\textbf{Problem.} Find the one-loop electron--nucleus contact operators of order $\alpha^4E_h$ and $\alpha^5\ln^2\!\alpha\,E_h$, and the shifts they cause in the ground-state ionization energy $I=E(\mathrm{Li}^{2+})-E(\mathrm{Li}^{+})$. The nucleus is an infinitely heavy point charge with $Z=3$, and $Z\alpha$ is the expansion parameter. Use $1/\alpha=137.036$, $a_0=\hbar/(\alpha mc)$ with $m$ the electron mass, and $E_h=\alpha^2mc^2$ = 27.2114 eV, or $E_h/h$ = 6579.68 THz. Take four premises.

(i) The one-loop self-energy of a hydrogenic $nS$ level contains the terms
\begin{equation}\label{eq:se}
\Delta E=\frac{\alpha(Z\alpha)^4mc^2}{\pi n^3}\left[Z\alpha A_{50}+(Z\alpha)^2A_{62}L^2\right],
\end{equation}
with $A_{50}=\pi(139/32-2\ln2)$, $A_{62}=-1$ and $L=\ln[(Z\alpha)^{-2}]$. Lower powers of $L$ at order $\alpha^5E_h$ are omitted.

(ii) Both terms factorize as short-distance effects, the second to logarithmic accuracy: each is a state-independent coefficient times the density at the nucleus, $\rho=\langle\sum_i\delta^3(\mathbf r_i)\rangle$.

(iii) At wave number $k/a_0$, vacuum polarization adds to the Coulomb potential $V(k)=-4\pi Zk^{-2}E_ha_0^3$ the Uehling potential
\begin{equation}
U(k)=-4Z\alpha^3P(\alpha k)\,E_ha_0^3,\qquad
P(q)=\int_0^1\frac{v^2(1-v^2/3)}{4+(1-v^2)q^2}\,dv .
\end{equation}

(iv) Li$^+$ has the assumed model wave function $\Psi\propto e^{-\zeta(r_1+r_2)/a_0}$, a spin singlet, with $\zeta$ fixed variationally.

\textbf{Result.} The operators are $H_j=C_j\sum_i\delta^3(\mathbf r_i)$, with
\begin{align}
C_4&=\alpha^4\pi Z^2\left(\frac{427}{96}-2\ln2\right)E_ha_0^3,\label{eq:c4}\\
C_5&=-\alpha^5Z^3L^2\,E_ha_0^3.\label{eq:c5}
\end{align}
Together they shift the model's $I/h$ by −5.27 GHz.

\textbf{Solution.} \emph{Self-energy.} By (ii), one electron suffices to fix the coefficients. Dividing \eqref{eq:se} by the hydrogenic density $Z^3/(\pi n^3a_0^3)$ and inserting $mc^2=E_h/\alpha^2$ cancels $n$. The second term gives \eqref{eq:c5}, and the first gives
\begin{equation}
C_{\rm SE}=\alpha^4\pi Z^2\left(\frac{139}{32}-2\ln2\right)E_ha_0^3 .
\end{equation}

\emph{Vacuum polarization.} In hard two-Coulomb exchange the intermediate momentum $p=\hbar k/a_0$ is of order $mc$, so the external momenta are set to zero at leading order in $Z\alpha$. The free Dirac Hamiltonian $H_D$ has the resolvent $(mc^2-H_D)^{-1}=-(mc^2+H_D)/(cp)^2$, whose expectation value in a rest spinor is $-2m/p^2=-2/(k^2E_h)$. Either vertex can carry $U$, so second-order perturbation theory gives
\begin{equation}
\begin{split}
C_{\rm VP}&=2\int\frac{d^3k}{(2\pi a_0)^3}\,V(k)\,\frac{-2}{k^2E_h}\,[U(k)-U(0)]\\
&=-\frac{32}{\pi}\alpha^4Z^2E_ha_0^3\int_0^\infty\frac{P(q)-P(0)}{q^2}\,dq .
\end{split}
\end{equation}
The constant $U(0)$ is subtracted because it is the contact term of order $\alpha^3$, whose expectation value already includes Coulomb scattering through the wave function. Integrating over $q$ before $v$,
\begin{equation}
\int_0^\infty\frac{P(q)-P(0)}{q^2}\,dq
=-\frac{\pi}{16}\int_0^1v^2\left(1-\frac{v^2}{3}\right)\sqrt{1-v^2}\,dv
=-\frac{5\pi^2}{1536}.
\end{equation}
Hence $C_{\rm VP}=(5/48)\alpha^4\pi Z^2E_ha_0^3$. Since $139/32+5/48=427/96$, the sum $C_{\rm SE}+C_{\rm VP}$ is \eqref{eq:c4}.

\emph{Ionization energy.} Kinetic energy, nuclear attraction and electron repulsion in $\Psi$ add to
\begin{equation}
E(\zeta)=\left(\zeta^2-2Z\zeta+\tfrac58\zeta\right)E_h .
\end{equation}
The minimum is $-\zeta^2E_h$ at $\zeta=Z-5/16=2.6875$, so the unperturbed ionization energy is $(\zeta^2-Z^2/2)E_h$ = 74.1 eV. Ionization changes the density at the nucleus by
\begin{equation}
\Delta\rho=\frac{Z^3-2\zeta^3}{\pi a_0^3}=-3.763\,a_0^{-3}.
\end{equation}
With $L=7.643$, the first-order shifts $\Delta I_j=C_j\Delta\rho$ are
\begin{align}
\Delta I_4/h&=(1.615\ \mathrm{GHz}\,a_0^3)\,\Delta\rho=-6.08\ \mathrm{GHz},\\
\Delta I_5/h&=(-0.2148\ \mathrm{GHz}\,a_0^3)\,\Delta\rho=0.81\ \mathrm{GHz}.
\end{align}
Because $\Delta\rho<0$, the repulsive $H_4$ lowers $I$ and the attractive $H_5$ raises it. The model's net shift is −0.0218 meV, or $(\Delta I_4+\Delta I_5)/h$ = −5.27 GHz.

The two shifts have opposite signs and grow steeply in magnitude with the nuclear charge, and $\Delta I_5$ cancels only a small part of $\Delta I_4$, 13% for Li$^+$. The figure shows both and their sum for the same two-electron model from He ($Z=2$) to Be$^{2+}$ ($Z=4$), with $\alpha$ held fixed and $Z$ treated as continuous in $C_j$, $L$, $\zeta$ and $\Delta\rho$.

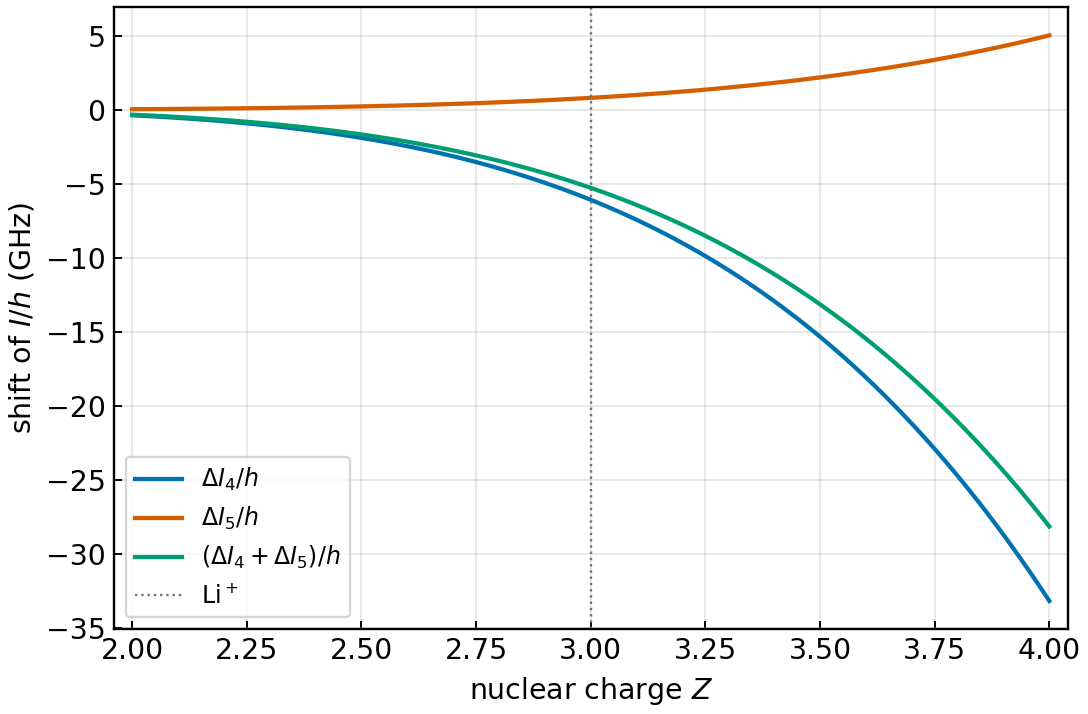

